BOW DEPTH SET BY REFLECTION FROM A MASK FACET

Conventions
- The mask opening is a round hole with a vertical axis. Its lower, straight part has diameter D and continues into the dielectric as a vertical wall of the same diameter.
- Above the straight part the mask is faceted: its wall is a cone that opens upward. The facet angle a is measured from the vertical, 0 < a < π/4. The facet has vertical height H.
- The foot is the lower edge of the facet. Height z is counted upward from the foot, depth y downward from the foot.
- m is the thickness of straight mask between the foot and the dielectric. Depth below the mask–dielectric interface is d = y − m.
- Ions fly in straight lines between surfaces. At the facet they reflect specularly: the velocity component along the surface is kept, the normal component changes sign.
- Each ion is followed up to its first strike on the vertical wall.
- cot θ means 1/tan θ.

PROBLEM 1. Direction after the facet

An ion falls vertically onto the facet. Find its direction after reflection.

Solution
Work in the vertical plane through the hole axis and the point of impact. The facet normal lies in this plane, so the ion stays in it. Put the facet on the left, with x pointing right across the hole and the second coordinate pointing up.

Going down the facet leads to the right, so the unit vector along it is
  t = (sin a, −cos a).
The unit normal pointing into the open hole is
  n = (cos a, sin a), with t·n = 0.

The incoming direction is v = (0, −1), hence v·n = −sin a. Reversing the normal component gives
  v′ = v − 2(v·n)n
     = (2 sin a cos a, −1 + 2 sin²a)
     = (sin 2a, −cos 2a).

The reflected ion travels at angle 2a from the vertical. Since 2a < π/2, it still moves downward.

PROBLEM 2. Depth below the reflection point

The opposite vertical wall is a horizontal distance w from the reflection point. How far below that point does the ion strike it?

Solution
Let ℓ be the path length from facet to wall. By Problem 1,
  horizontal: ℓ sin 2a = w,
  vertical:   s = ℓ cos 2a.
Dividing the second line by the first eliminates ℓ:

  s = w cot 2a = w / tan 2a.

At a = π/8 the path runs at 45° and s = w. As a tends to zero at fixed w, tan 2a tends to zero and s grows without bound: a steeper facet sends the strike deeper.

The relation can be inverted. With s and w known,
  a = ½ arctan(w/s).

PROBLEM 3. Depth below the foot of the facet

The reflection point lies at height z on the facet. Express the strike depth y below the foot, and find the condition for the strike to fall on the vertical wall.

Solution
The foot sits at the radius D/2 of the straight hole. At height z the facet has receded by z tan a, so the reflection point is at distance D/2 + z tan a from the axis. The reflected path crosses the axis and meets the wall on the far side, at distance D/2 from the axis. The gap is therefore
  w = D + z tan a.

Problem 2 gives the depth below the reflection point. Subtracting z moves the origin to the foot:
  y = (D + z tan a) cot 2a − z.

Use cot 2a = (1 − tan²a)/(2 tan a) in the term with z:
  z tan a cot 2a − z = z(1 − tan²a)/2 − z
                    = −z(1 + tan²a)/2
                    = −z/(2 cos²a).

Hence

  y(z) = D cot 2a − z/(2 cos²a).

Raising the reflection point raises the strike. The wider gap makes up for part of the added height, which is why the coefficient is 1/(2 cos²a) and not 1.

The strike is on the vertical wall if y > 0, that is
  z < 2D cos²a cot 2a = D cot a cos 2a.
Under this condition the ion is still short of the far wall, at x < D, when it passes the level of the foot. It has then cleared the opposite facet, which lies at x ≥ D.

PROBLEM 4. The irradiated strip and its flux

Vertical ions arrive with uniform flux J, counted per unit horizontal area and time. All ions that meet the facet are reflected. Which strip of wall do they strike, and with what flux Γ per unit wall area? Take H < D cot a cos 2a.

Solution
Strip. The function y(z) is linear and falls with z. The foot, z = 0, supplies the lower edge of the strip, and the upper rim, z = H, supplies its upper edge:
  lower edge: y = D cot 2a,
  upper edge: y = D cot 2a − H/(2 cos²a).
The strip has vertical length

  B = H/(2 cos²a).

Flux. The facet ring between z and z + dz has the horizontal projection
  2π(D/2 + z tan a) tan a dz.
Its ions land on a wall ring of area
  πD |dy| = πD dz/(2 cos²a).
The ratio of these areas, multiplied by J, is the wall flux. With 2 cos²a tan a = sin 2a,

  Γ(z) = J sin 2a (1 + 2z tan a/D).

The factor sin 2a is the projection of the oblique beam onto the vertical wall. The bracket is the focusing by the round facet: ions collected on a wide ring land on a narrower one.

Count check. Integrating Γ over the strip gives
  Jπ[(D/2 + H tan a)² − (D/2)²],
which is J times the horizontal area covered by the facet. Every collected ion is accounted for.

The bracket grows with z, so the flux is largest at the upper edge of the strip.

PROBLEM 5. Ions that are not quite vertical

An ion arrives in a vertical plane through the axis, tilted by ε from the vertical. Count ε positive when the ion moves toward the facet it strikes, and let |ε| < a and 2a + |ε| < π/2. Find the strike depth and its spread for tilts ±ε.

Solution
With the facet on the left, the incoming direction is
  v = (−sin ε, −cos ε),
and v·n = −sin(a + ε). This is negative, so the ion does run into the facet. Reflection gives
  v′ = (sin(2a + ε), −cos(2a + ε)).

The incoming path is clear. Traced upward, it shifts sideways by tan|ε| per unit height, while each facet recedes by the larger amount tan a.

The angle 2a in Problem 2 is thus replaced by 2a + ε:
  s = w cot(2a + ε).

For tilts +ε and −ε at the same reflection point, with ε > 0, the strikes are separated by
  Δs = w[cot(2a − ε) − cot(2a + ε)]
     = w sin 2ε / [sin(2a − ε) sin(2a + ε)].
To first order in ε this is 2wε/sin²2a, with ε in radians.

Measured from the foot,
  y(z, ε) = (D + z tan a) cot(2a + ε) − z,
provided that the result is positive. This falls with ε. It also falls with z, because its slope in z is
  tan a/tan(2a + ε) − 1,
and 2a + ε > a makes this negative. The shallowest strike therefore combines the upper rim with the largest positive tilt. The deepest combines the foot with the largest negative tilt.

A change η of the facet angle turns the reflected path by 2η. A change ε of the ion direction turns it by ε. To first order, strike depth below a fixed reflection point is twice as sensitive to the facet angle as to the ion angle.

PROBLEM 6. Bow depth while the mask is consumed

During an etch of duration T the foot moves down at constant speed, so the straight mask thickness falls from m₁ to m₂. D, a, H and J stay constant, and the ions are vertical. The dielectric wall recedes in proportion to the number of reflected ions received per unit area, and the recession is small enough to leave the ion paths unchanged. At which depth below the interface is the hole widest at the end?

Let M = m₁ − m₂ > 0 and take M < B. Let the whole strip lie on dielectric wall, above the hole floor, throughout.

Solution
At straight thickness m, an ion reflected at height z strikes at
  d = D cot 2a − m − z/(2 cos²a).

Fix a wall point at depth d. The facet height that feeds it is
  z = 2 cos²a (D cot 2a − m − d).
The point receives ions while 0 ≤ z ≤ H. As m falls from m₁ to m₂, z rises through a window of length
  K = 2M cos²a.
The premise M < B means K < H, so the window fits on the facet.

The foot moves at constant speed, so equal steps in z take equal times. The ion dose of the wall point is thus proportional to the integral of Γ(z) over the part of its window that lies between 0 and H. Γ is positive and grows with z. Among all intervals on the facet no longer than K, the integral is largest for the one from H − K to H. The window of the widest point therefore ends at z = H when m = m₂:

  d* = D cot 2a − m₂ − H/(2 cos²a).

This is the upper edge of the final strip. It is the bow depth in the model.

Dose at the bow. Γ is linear in z, so its mean over the window is its value at the midpoint z = H − M cos²a. The dose relative to the dose JT on a horizontal surface is

  Φ = sin 2a [1 + (2H tan a − M sin 2a)/D].

Swept length. The strip moves down by M and has length B. Reflected ions reach a total wall length B + M.

PROBLEM 7. Polysilicon facet above a capacitor hole

A polysilicon mask has a facet at 5° from the vertical above a capacitor hole of diameter 40 nm in a dielectric. Model the mask with these assumed parameters:
- facet height H = 100 nm,
- straight mask thickness m₁ = 100 nm at the start and m₂ = 70 nm at the end,
- hole depth 500 nm below the interface at the start, growing from there.
The premises of Problem 6 hold. Find the bow depth, the dose there, and the effect of small changes in ion and facet angle.

Solution
(a) Reflection at the foot. The gap is w = D, and the reflected path makes an angle of 10° with the vertical:
  s = D cot 2a = 227 nm.

(b) Conditions. The facet height must stay below
  D cot a cos 2a = 450 nm,
which it does. The strip length is
  B = H/(2 cos²a) = 50.4 nm,
and the mask loss M = 30 nm is smaller, as Problem 6 requires.

(c) Strip below the interface.
  Start: from 76.5 nm to 127 nm.
  End:   from 106 nm to 157 nm.
Both lie in the dielectric and above the hole floor. The strips between them do so as well, since the shift is monotonic and the hole does not become shallower.

(d) Flux. At the lower edge Γ/J = 0.174. At the upper edge focusing raises it to 0.250.

(e) Bow depth. The widest point at the end of the etch is at

  d* = 106 nm below the mask–dielectric interface.

Its dose is Φ = 0.227 times the dose on a horizontal surface.

(f) Ion tilt. Let the ions have an assumed largest tilt of 1° either way, in planes through the axis. For reflection at the foot the strike depth then spreads over
  Δs = 46.8 nm.
Over the whole facet and the whole etch, the reflected ions strike between 50.8 nm and 183 nm below the interface. The first value belongs to the upper rim at the start, the second to the foot at the end.

(g) Facet angle. Return to vertical ions and change the facet angle by an assumed 1°, with H, D, m₁ and m₂ fixed:
  a = 4°: d* = 164 nm,
  a = 5°: d* = 106 nm,
  a = 6°: d* = 67.6 nm.
The steeper facet puts the bow deeper, and the flatter one brings it closer to the mask.

The facet angle a sets the bow depth d* plotted here for vertical ions, with D = 40 nm, H = 100 nm and m₂ = 70 nm held fixed. The curve falls throughout and is steepest at small a, so the same change of angle shifts the bow more on a steep facet than on a flatter one.

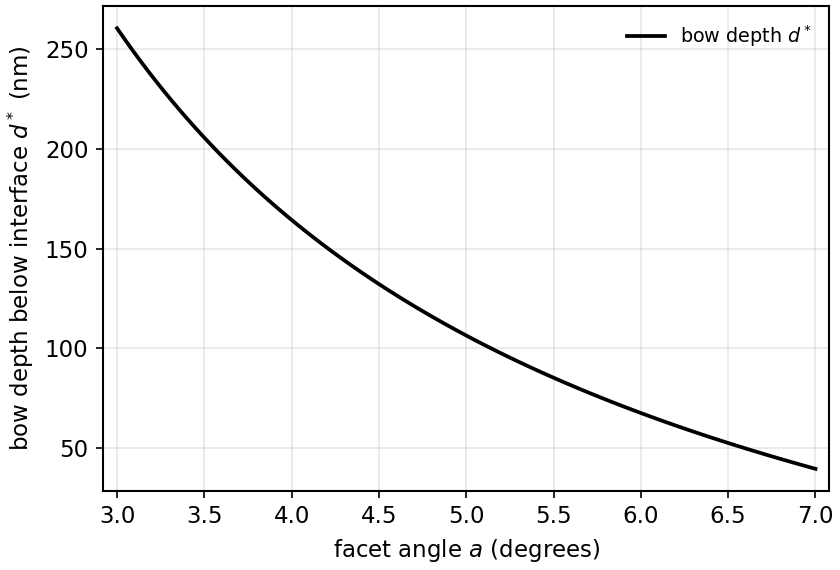

These depths belong to the model hole with the assumed mask dimensions. The reflection enters them through the relation of Problem 2: strike depth below the reflection point equals horizontal gap divided by tan 2a.